Dear Ingrid,

In the equilibrium model below, pairing of tin with vacancies in silicon at 400 K obeys one mass-action law for each charge state. The binding free energy and the vacancy density in such a law must belong to the same charge state. Below I first break that rule, then trace the damage and repair it.

\section*{The model}

The crystal holds a total tin density $N_{\mathrm{Sn}}$ of 10¹⁶~cm$^{-3}$ and, after irradiation, a total vacancy density $N_{\mathrm{vac}}$ of 5 × 10¹⁵~cm$^{-3}$. Each vacancy is either free or bound to one tin atom, and each tin atom binds at most one vacancy. No vacancies are created, annihilated or captured elsewhere, and free and paired vacancies are in thermal equilibrium with each other. The density of lattice sites, $N_s$, is assumed to be 5 × 10²²~cm$^{-3}$.

I write $C_A$ for unpaired tin, $C_V$ for free vacancies and $C_{AV}$ for pairs. Without a superscript, $C_V$ and $C_{AV}$ include all charge states. Vacancies and pairs can be neutral or singly negative, and unpaired tin is neutral. The background doping fixes the electron chemical potential $\mu$. The acceptor levels $\varepsilon_V$ and $\varepsilon_{AV}$ are free energies that include internal degeneracies, so that
\begin{equation}
u\equiv\frac{C_V^-}{C_V^0}=e^{(\mu-\varepsilon_V)/kT},\qquad
p\equiv\frac{C_{AV}^-}{C_{AV}^0}=e^{(\mu-\varepsilon_{AV})/kT}.
\label{eq:charge}
\end{equation}

The binding free energy $G_b^q$ is the free energy released when a vacancy of charge state $q$ moves from a remote site to one specified nearest-neighbour site of a tin atom. It is positive for attraction. It includes vibrations and internal degeneracies, but not the choice among neighbouring sites.

Three more parameters are assumed: $G_b^0$ is 0.8~eV, $\mu-\varepsilon_V$ is 0.3~eV, and $\varepsilon_{AV}-\varepsilon_V$ is 0.2~eV. The numerical results therefore belong to this model and are not measured properties of silicon.

\section*{A wrong attempt}

\textbf{The following derivation is wrong, and so is its answer.}

A tin atom has four nearest-neighbour sites, so the pair density should be $4C_AC_V/N_s$ times a Boltzmann factor. By equation (\ref{eq:charge}), the negative fraction of the free vacancies is $u/(1+u)$, which is 0.99983 here. Negative vacancies dominate, so their density goes into the law. The binding free energy at hand is the neutral one, so it goes into the exponential:
\begin{equation}
C_{AV}=\frac{4C_AC_V^-}{N_s}\,e^{G_b^0/kT}
\qquad\mbox{(wrong)}.
\label{eq:wrong}
\end{equation}
With $C_V^-=C_Vu/(1+u)$ this becomes $C_{AV}=\kappa_{\mathrm w}C_AC_V$, where
\begin{equation}
\kappa_{\mathrm w}=\frac{4}{N_s}\,\frac{u}{1+u}\,e^{G_b^0/kT}
\qquad\mbox{(wrong)}.
\label{eq:kw}
\end{equation}

Conservation requires $C_A=N_{\mathrm{Sn}}-C_{AV}$ and $C_V=N_{\mathrm{vac}}-C_{AV}$. For any pairing constant $\kappa$, substitution into $C_{AV}=\kappa C_AC_V$ gives
\begin{equation}
C_{AV}^2-BC_{AV}+N_{\mathrm{Sn}}N_{\mathrm{vac}}=0,
\qquad B=N_{\mathrm{Sn}}+N_{\mathrm{vac}}+\frac1\kappa.
\label{eq:quadratic}
\end{equation}
Let $m$ be the smaller of the two totals. The left side is positive at $C_{AV}=0$ and equals $-m/\kappa$ at $C_{AV}=m$. One root therefore lies between these limits. The other lies above $m$ and would make an unpaired density negative. The physical root is
\begin{equation}
C_{AV}=\frac{B-\sqrt{B^2-4N_{\mathrm{Sn}}N_{\mathrm{vac}}}}{2}.
\label{eq:root}
\end{equation}

Putting $\kappa_{\mathrm w}$ into this root gives a pair density of 4.999 × 10¹⁵~cm$^{-3}$ and a free-vacancy density of 1.04 × 10¹²~cm$^{-3}$. Both are wrong answers to the model.

\section*{The symptom}

Lower $\mu$ far below both acceptor levels and keep everything else fixed. Then $u$ and $p$ tend to zero, and all vacancies and pairs become neutral. This is the limit in which the neutral binding free energy alone must govern pairing, so $\kappa$ must approach
\begin{equation}
\kappa_0=\frac{4}{N_s}e^{G_b^0/kT}.
\label{eq:k0}
\end{equation}
Equation (\ref{eq:kw}) instead gives $\kappa_{\mathrm w}\to0$. It predicts that pairing disappears just where its binding free energy becomes the right one.

For a numerical check, place $\mu$ as far below $\varepsilon_V$ as it previously lay above it. The wrong constant is then 1.66 × 10⁻⁴ times $\kappa_0$. The mended constant derived below is 0.99983 times $\kappa_0$.

\section*{The faulty line}

The fault is in equation (\ref{eq:wrong}). The conservation algebra that follows it is sound. The neutral binding free energy describes
\begin{equation}
\mathrm{Sn}+V^0\rightleftharpoons(\mathrm{Sn}V)^0,
\label{eq:neutral}
\end{equation}
whereas the density inserted was that of $V^-$. A reaction from $\mathrm{Sn}+V^-$ to a neutral pair also releases an electron, so the ratio $C_{AV}^0/(C_AC_V^-)$ depends on $\mu$. The wrong line leaves out that electron.

The size of the omission follows from equation (\ref{eq:charge}). The neutral reaction needs $C_V^0=C_V^-/u$. If the right side of equation (\ref{eq:wrong}) is read as the density of neutral pairs, it is too large by the factor $u$ at given $C_A$ and $C_V$. If it is read as the density of all pairs, the true value contains the additional factor $1+p$, and the excess is $u/(1+p)$.

\section*{The mended derivation}

Let $w$ be the statistical weight of a neutral vacancy on a remote site, relative to the same site filled by silicon. It contains the vacancy chemical potential, which conservation will fix. A negative vacancy on that site has weight $wu$. The mean number of vacancies on a remote site is therefore
\begin{equation}
\frac{w(1+u)}{1+w(1+u)}\longrightarrow w(1+u)
\qquad (w(1+u)\ll1).
\label{eq:site}
\end{equation}
Tin must also be dilute, so that the number of remote sites per volume can be replaced by $N_s$. Here $N_{\mathrm{Sn}}/N_s$ is 2.00 × 10⁻⁷. To leading order in dilution,
\begin{equation}
C_V=N_sw(1+u).
\label{eq:free}
\end{equation}

Next consider one tin atom. In the diamond lattice with cubic edge $a$, its nearest neighbours lie at $(a/4)(s_1,s_2,s_3)$, where each $s_i$ is $+1$ or $-1$ and the product $s_1s_2s_3$ has one fixed sign for each sublattice. Four sign choices satisfy this condition. The model keeps tin on its own site, so these are four distinct pair configurations. If tin instead moved to the midpoint between two empty sites, the two ways of assigning tin and vacancy to a bond would describe the same state, and the factor 4 would become 2.

Relative to unpaired tin, the neutral pair has total weight $4we^{G_b^0/kT}$. Adding an electron multiplies this by $p$, because the electron now occupies the level of the pair. Hence
\begin{equation}
\frac{C_{AV}}{C_A}=4w\,e^{G_b^0/kT}(1+p).
\label{eq:paired}
\end{equation}
Eliminating $w$ with equation (\ref{eq:free}) gives
\begin{equation}
C_{AV}=\kappa C_AC_V,\qquad
\kappa=\frac{4}{N_s}\,e^{G_b^0/kT}\,\frac{1+p}{1+u}.
\label{eq:kappa}
\end{equation}

The same weights, taken one charge state at a time, give
\begin{equation}
C_{AV}^q=\frac{4C_AC_V^q}{N_s}\,e^{G_b^q/kT},\qquad q=0,-.
\label{eq:law}
\end{equation}
This is the mass-action law with matched charge states. Dividing its negative form by its neutral form gives $p/u=e^{(G_b^--G_b^0)/kT}$, and therefore
\begin{equation}
G_b^-=G_b^0-(\varepsilon_{AV}-\varepsilon_V).
\label{eq:gminus}
\end{equation}
In the model $G_b^-$ is 0.600~eV. An electron binds less strongly to the pair than to the free vacancy, and the negative vacancy is correspondingly less strongly bound to tin.

Equation (\ref{eq:kappa}) passes the test that exposed the fault. For $u,p\to0$ it gives $\kappa_0$. For $u,p\to\infty$ at fixed $p/u$ it gives $(4/N_s)e^{G_b^-/kT}$, the constant for purely negative species.

The wrong constant $\kappa_{\mathrm w}$ rises with $\mu$ towards $\kappa_0$, whereas the mended $\kappa$ starts at $\kappa_0$ and falls to a lower plateau. Both are plotted against $\mu-\varepsilon_V$ at 400 K, with $N_s$ fixed at 5 × 10²²~cm$^{-3}$, $G_b^0$ at 0.8~eV and $\varepsilon_{AV}-\varepsilon_V$ at 0.2~eV. The curves cross close to $\mu=\varepsilon_V$, where $u=1+p$, and only there does the wrong line give the right constant.

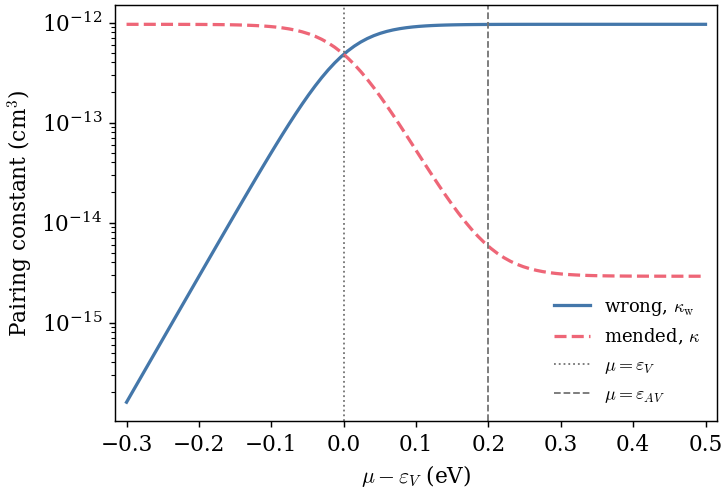

Conservation still leads to equation (\ref{eq:root}), now with $\kappa$ from equation (\ref{eq:kappa}). For $N_{\mathrm{vac}}<N_{\mathrm{Sn}}$, as here, expansion in $1/\kappa$ gives
\begin{equation}
C_{AV}\to N_{\mathrm{vac}},\qquad
C_V\to\frac{N_{\mathrm{vac}}}{\kappa(N_{\mathrm{Sn}}-N_{\mathrm{vac}})}
\qquad(\kappa\to\infty).
\label{eq:saturation}
\end{equation}
The pair density saturates because the vacancies run out. The free-vacancy density continues to fall as $1/\kappa$.

\section*{The size of the error}

At 400 K the two calculations give:

\begin{center}
\begin{tabular}{lll}
Quantity & Wrong & Mended\\
\hline
Pairing constant (cm$^3$) & 9.61 × 10⁻¹³ & 3.06 × 10⁻¹⁵\\
Pairs (cm$^{-3}$) & 4.999 × 10¹⁵ & 4.709 × 10¹⁵\\
Free vacancies (cm$^{-3}$) & 1.04 × 10¹² & 2.91 × 10¹⁴\\
Paired fraction of vacancies & 0.99979 & 0.94185
\end{tabular}
\end{center}

The slip changes the pairing constant by
\begin{equation}
\frac{\kappa_{\mathrm w}}{\kappa}=\frac{u}{1+p},
\label{eq:error}
\end{equation}
a factor of 314. The pair density comes out too high by 6.15 per cent, while the free-vacancy density comes out too low by a factor of 279. Saturation hides the error in the pairs and leaves it exposed in the free vacancies. 

The slip also distorts a fit. Suppose you know $C_A$, $C_V$, $C_{AV}$ and $\mu-\varepsilon_V$, and extract a supposed neutral binding free energy $G'$ from equation (\ref{eq:wrong}). Equating the wrong constant, with $G'$ in its exponential, to the true $\kappa$ gives
\begin{equation}
G'=G_b^0-kT\ln\frac{u}{1+p}.
\label{eq:fit}
\end{equation}
The extracted value is too low by 0.198~eV. To recover $G_b^0$ from total densities, use equation (\ref{eq:kappa}), for which you also need $\mu-\varepsilon_{AV}$. If your data resolve the charge states, use equation (\ref{eq:law}) with the same $q$ on the vacancy, the pair and the binding free energy.

Yours,

Tomas